# Overturning stress in the ball shear test

A shear tool pushes sideways on a ball bond at a height $h$ above the bond plane. The bond must balance the force, and it must also balance the moment $Fh$ of that force. For a circular bond of diameter $D$ the moment produces a peak normal stress

$$\sigma_{\max}=\frac{32Fh}{\pi D^3}=\frac{8h}{D}\,\tau_m ,\qquad \tau_m=\frac{4F}{\pi D^2},$$

where $\tau_m$ is the mean shear stress. The derivation below treats a model of a gold ball joined to an aluminium pad by a thin, brittle intermetallic layer. It then shows how the normal stress enters the strength that a shear test reports.

## 1. Premises and sign conventions

The bond plane is $z=0$, with the origin at the centre of the bond. The ball lies at $z>0$ and the pad at $z<0$. The tool touches the ball on the side of negative $x$ and pushes it toward positive $x$.

The model rests on these premises:

1. The bonded area is a full disc of diameter $D$.
2. The tool exerts one force $F$ along $+x$. Its line of action lies in the plane $y=0$ at height $h$. No other external load acts on the ball.
3. The ball is in static equilibrium, and its displacement is small enough for equilibrium to be written in the undeformed geometry.
4. The ball and the pad are rigid. All deformation takes place in the intermetallic layer.
5. The layer is treated as an interface of zero thickness in the balance of moments. It is uniform and linear elastic up to fracture, and it responds locally: the stress at a point is proportional to the relative displacement of its two faces at that point.
6. The layer is free of stress before the tool touches the ball.

Premise 5 reads

$$\sigma=k_n w,\qquad \tau_x=k_t u,\qquad \tau_y=k_t v .$$

Here $u,v,w$ are the displacements of the ball's base along $x,y,z$ relative to the pad. The stiffnesses $k_n$ and $k_t$ are stresses per unit displacement. The normal stress is $\sigma=\sigma_{zz}$, positive in tension, and the shear stresses are $\tau_x=\sigma_{xz}$ and $\tau_y=\sigma_{yz}$.

## 2. Equilibrium of the ball

The outward normal of the ball at its base points along $-z$. The pad therefore exerts on each unit of the base the force

$$(-\tau_x,\,-\tau_y,\,-\sigma).$$

The three force balances are

$$\int\tau_x\,dA=F,\qquad \int\tau_y\,dA=0,\qquad \int\sigma\,dA=0 .$$

A force $(f_x,f_y,f_z)$ acting at $(x,y,z)$ has the moment $zf_x-xf_z$ about the $y$ axis. The tool contributes $hF$. An element of the base, at $z=0$, contributes $-x(-\sigma)\,dA=x\sigma\,dA$. The balance about the $y$ axis is therefore

$$\int x\sigma\,dA=-Fh .$$

The minus sign means that tension prevails at negative $x$, on the tool side, and compression at positive $x$.

The moment about the $x$ axis is $yf_z-zf_y$. The tool contributes nothing to it, so

$$\int y\sigma\,dA=0 .$$

The moment about the $z$ axis is $xf_y-yf_x$. The tool force acts at $y=0$ and has no $y$ component, which gives

$$\int (x\tau_y-y\tau_x)\,dA=0 .$$

## 3. Why statics needs the layer law

The balances fix integrals of $\sigma$, not its value at each point. To see this, consider the field

$$g(x)=x^3-\frac{D^2}{8}\,x .$$

It is odd in $x$, so its integral over the disc vanishes. It does not depend on $y$, so the integral of $yg$ vanishes as well. With the disc integrals

$$\int x^4\,dA=\frac{\pi D^6}{512},\qquad \int x^2\,dA=\frac{\pi D^4}{64},$$

the remaining moment is

$$\int xg\,dA=\frac{\pi D^6}{512}-\frac{D^2}{8}\,\frac{\pi D^4}{64}=0 .$$

Any multiple of $g$ can thus be added to a normal stress that satisfies equilibrium, and equilibrium still holds. At the rim, however, $g(D/2)=D^3/16$ is not zero, so the rim stress changes. The peak stress follows only when the deformation of the layer is brought in.

## 4. Displacement of a rigid ball

A small rigid motion consists of a translation $(u_0,v_0,w_0)$ and a rotation $(\omega_x,\omega_y,\omega_z)$. At the base, where $z=0$, it gives

$$u=u_0-\omega_z y,\qquad v=v_0+\omega_z x,\qquad w=w_0+\omega_x y-\omega_y x .$$

The normal displacement is a linear function of position. By the layer law the normal stress is linear too:

$$\sigma=k_n\,(w_0+\omega_x y-\omega_y x).$$

The symmetry of the disc supplies the integrals needed to find the coefficients:

$$\int x\,dA=\int y\,dA=\int xy\,dA=0,\qquad \int x^2\,dA=\int y^2\,dA=I .$$

Insert $\sigma$ into the three balances that contain it:

- The vertical force balance gives $k_n w_0 A=0$, with $A=\pi D^2/4$. Hence $w_0=0$.
- The moment about $x$ gives $k_n\omega_x I=0$. Hence $\omega_x=0$.
- The moment about $y$ gives $-k_n\omega_y I=-Fh$. Hence $\omega_y=Fh/(k_n I)$.

The ball tips forward about the $y$ axis, and the normal stress is

$$\sigma(x)=-\frac{Fh}{I}\,x .$$

The stiffness $k_n$ has cancelled. It sets the angle of tilt but not the stress.

The shear stresses follow in the same way. The torsional balance becomes

$$k_t\omega_z\int(x^2+y^2)\,dA=0,$$

because the terms with $u_0$ and $v_0$ integrate to zero. Hence $\omega_z=0$. The balance along $y$ then gives $v_0=0$, and the balance along $x$ gives $k_tu_0A=F$. The shear stress is therefore uniform:

$$\tau_x=\frac{F}{A}=\frac{4F}{\pi D^2}=\tau_m,\qquad \tau_y=0 .$$

In this model the mean shear stress is also the shear stress at every point of the bond.

## 5. Second moment of the disc

With $x=r\cos\varphi$ and $dA=r\,dr\,d\varphi$,

$$I=\int_0^{2\pi}\cos^2\varphi\,d\varphi\int_0^{D/2}r^3\,dr
=\pi\cdot\frac{1}{4}\left(\frac D2\right)^4=\frac{\pi D^4}{64}.$$

## 6. Peak stress and its ratio to the shear stress

The stress $\sigma(x)$ falls linearly with $x$. Its largest value on the disc lies at the smallest $x$, which is the rim point $x=-D/2$ on the tool side:

$$\sigma_{\max}=\frac{Fh}{I}\,\frac D2
=\frac{64Fh}{\pi D^4}\,\frac D2=\frac{32Fh}{\pi D^3}.$$

The opposite rim point carries a compressive stress of the same magnitude. Division by $\tau_m$ gives

$$\frac{\sigma_{\max}}{\tau_m}=\frac{32Fh}{\pi D^3}\,\frac{\pi D^2}{4F}=\frac{8h}{D}.$$

The two stresses are equal at $h=D/8$. For a higher line of action the peak normal stress exceeds the shear stress.

The factor can be checked with resultant forces. Let $T$ be the total tensile force on the tool-side half of the disc. For that half,

$$\int |x|\,dA=\int_{\pi/2}^{3\pi/2}|\cos\varphi|\,d\varphi\int_0^{D/2}r^2\,dr=2\cdot\frac{D^3}{24}=\frac{D^3}{12}.$$

Since $|\sigma|=2\sigma_{\max}|x|/D$, the force is

$$T=\frac{2\sigma_{\max}}{D}\,\frac{D^3}{12}=\frac{\sigma_{\max}D^2}{6}.$$

The force acts at a distance from the centre equal to

$$\frac{\int x^2\,dA}{\int|x|\,dA}=\frac{\pi D^4/128}{D^3/12}=\frac{3\pi D}{32},$$

with both integrals taken over the half disc. The compressive resultant acts at the same distance on the other side, so the arm of the couple is $3\pi D/16$. The couple is

$$\frac{\sigma_{\max}D^2}{6}\cdot\frac{3\pi D}{16}=\frac{\pi D^3\sigma_{\max}}{32}=Fh ,$$

which returns the same peak stress.

## 7. A tool force that also presses down

Replace premise 2 by a more general load. At the point $x=-a$, $y=0$, $z=h$, the tool exerts the horizontal force $F$ and a downward force $P=pF$. The vertical balance and the moment about $y$ become

$$\int\sigma\,dA=-P,\qquad \int x\sigma\,dA=-(Fh-Pa).$$

The second expression follows because the downward force contributes $-(-a)(-P)=-Pa$ to the moment. The linear stress that satisfies both balances is

$$\sigma(x)=-\frac PA-\frac{Fh-Pa}{I}\,x .$$

If $Fh>Pa$, the largest value again lies at $x=-D/2$. With $AD/(2I)=8/D$, it is

$$\frac{\sigma_{\max}}{\tau_m}=\frac{8h}{D}-p\left(1+\frac{8a}{D}\right).$$

The downward force acts twice: it compresses the whole bond, and it opposes the overturning moment. If the tool touches the ball directly above the edge of the bond, then $a=D/2$ and

$$\frac{\sigma_{\max}}{\tau_m}=\frac{8h}{D}-5p .$$

The coefficient 5 shows why the direction of the tool force matters when a normal stress is inferred from a shear reading.

## 8. A bond that has lost part of its area

Return to a horizontal force. Suppose that a fraction $f$ of the original disc remains bonded, with $0<f<1$, and that the lost part carries neither tension nor compression. Two concentric patterns of loss can be compared. Both keep the symmetry used in section 4, so the normal stress remains $-Fhx/I$ with the second moment of the remaining area.

**Loss at the rim.** A disc of diameter $D\sqrt f$ remains. Putting this diameter in the result of section 6 gives

$$\sigma_{\text{rim}}=\frac{32Fh}{\pi D^3}\,\frac{1}{f^{3/2}} .$$

**Loss at the centre.** A ring remains, with outer diameter $D$ and inner diameter $D\sqrt{1-f}$. Its second moment is

$$I=\frac{\pi D^4}{64}\left[1-(1-f)^2\right]=\frac{\pi D^4}{64}\,f(2-f),$$

and its peak stress, at the outer edge, is

$$\sigma_{\text{centre}}=\frac{32Fh}{\pi D^3}\,\frac{1}{f(2-f)} .$$

The mean shear stress is $4F/(\pi D^2 f)$ in both cases. The peak normal stresses differ by the factor

$$\frac{\sigma_{\text{rim}}}{\sigma_{\text{centre}}}=\frac{2-f}{\sqrt f}.$$

For $0<f<1$ the numerator is greater than 1 and the denominator is less than 1. Loss at the rim therefore gives the higher peak for the same lost area. A correction of the shear reading for area alone cannot distinguish the two patterns.

## 9. What a brittle layer does to the shear reading

Now let the full disc be bonded again, and add a fracture rule. The layer breaks where its normal stress reaches a tensile limit $\sigma_c$ or its shear stress reaches a limit $\tau_c$, whichever happens first. The two limits act independently. The first local break separates the whole bond, so the force at that moment is the recorded breaking force $F_b$.

Setting $\sigma_{\max}=\sigma_c$ gives the force for a break by tension,

$$F_\sigma=\frac{\pi D^3\sigma_c}{32h}.$$

Setting $\tau_m=\tau_c$ gives the force for a break by shear,

$$F_\tau=\frac{\pi D^2\tau_c}{4}.$$

The smaller of the two is recorded: $F_b=\min(F_\sigma,F_\tau)$. Dividing by the bond area gives the apparent shear strength

$$\tau_{\text{app}}=\frac{F_b}{A}=\min\left(\frac{D\sigma_c}{8h},\ \tau_c\right).$$

The change from one mode to the other takes place at the height where the two entries are equal:

$$h^*=\frac{D\sigma_c}{8\tau_c}.$$

Three consequences follow for the evaluation of a test:

- **Below $h^*$** the bond breaks by shear. The breaking force does not depend on the tool height, and the force per area is $\tau_c$.
- **Above $h^*$** the bond breaks by tension at the tool-side rim. The product $F_bh$ is constant for bonds of equal diameter and equal $\sigma_c$. The force per area is then a measure of $\sigma_c$, scaled by $D/(8h)$.
- **Bonds of different diameter** that break by tension at the same height have breaking forces proportional to $D^3$. Division by area leaves a factor $D$, so the larger bond shows the higher apparent shear strength although the layer is the same.

A layer whose tensile limit falls while its shear limit stays fixed has a falling $h^*$. A tool height that at first lies below $h^*$ can then come to lie above it, and the test changes from a measurement of $\tau_c$ to a measurement of $\sigma_c$.

Two tool heights can separate the modes. On nominally identical bonds, equal breaking forces at both heights indicate shear. Forces in the inverse ratio of the heights indicate tension. If $h^*$ lies between the two heights, the ratio of the forces lies between these two cases.

## 10. Numerical illustration: a gold ball on an aluminium pad

Consider a model gold–aluminium bond with a brittle intermetallic layer. The bond diameter is 60 µm, the horizontal tool force acts 10 µm above the bond plane, and the bond breaks at 0.2 N. The shear limit of the layer is assumed to be 150 MPa. These values define the model and are not measured properties of a particular intermetallic.

**Stresses at fracture.** The mean shear stress is

$\tau_m=4F/(\pi D^2)$ = 70.7 MPa.

The ratio $8h/D$ is 1.33, so the peak normal stress is

$\sigma_{\max}=32Fh/(\pi D^3)$ = 94.3 MPa.

**Mode of fracture.** The shear stress is below the assumed shear limit. By the fracture rule of section 9, the layer has broken by tension, and its tensile limit is the peak stress just found: $\sigma_c$ = 94.3 MPa. The height that separates the modes is $h^*$ = 4.72 µm, which is below the tool height used.

**The same bond at a lower tool height.** Let the force act at 5 µm on an identical bond. The two candidate breaking forces are

| Mode | Force for fracture |
|---|---|
| Tension at the rim, $F_\sigma$ | 0.400 N |
| Shear over the bond, $F_\tau$ | 0.424 N |

The tensile mode still needs the smaller force, so the predicted reading is 0.400 N. The apparent shear strength rises from 70.7 MPa to 141 MPa, although the layer has not changed. Halving the height has doubled the reading.

The apparent shear strength stays level up to $h^*$ and falls as $1/h$ above it, and both tool heights of the example lie on the falling branch. The plot shows $\tau_{\text{app}}$ against the tool height $h$ for a bond diameter of 60 µm, with the limits of the layer held at $\sigma_c$ = 94.3 MPa and $\tau_c$ = 150 MPa.

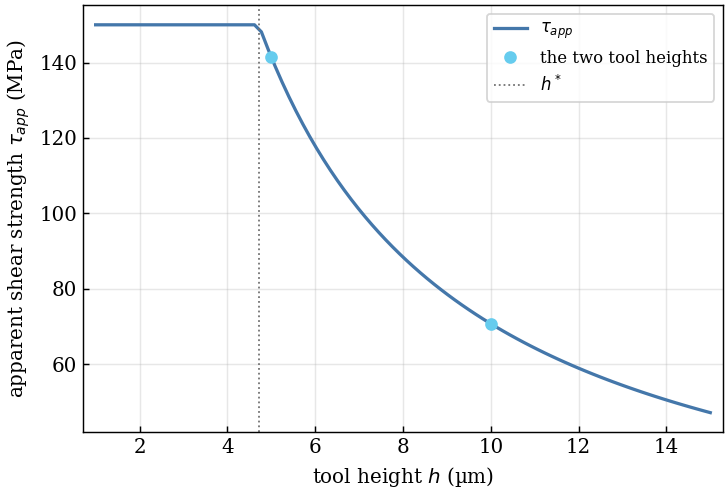

**Effect of a downward force.** Suppose instead that, in the first test, the tool also pressed down with an assumed fraction $p$ = 0.1 of the horizontal force, at a point directly above the edge of the bond. The relation of section 7 then gives a peak normal stress of 58.9 MPa in place of 94.3 MPa. The inferred tensile limit changes by the same amount, while the mean shear stress remains 70.7 MPa.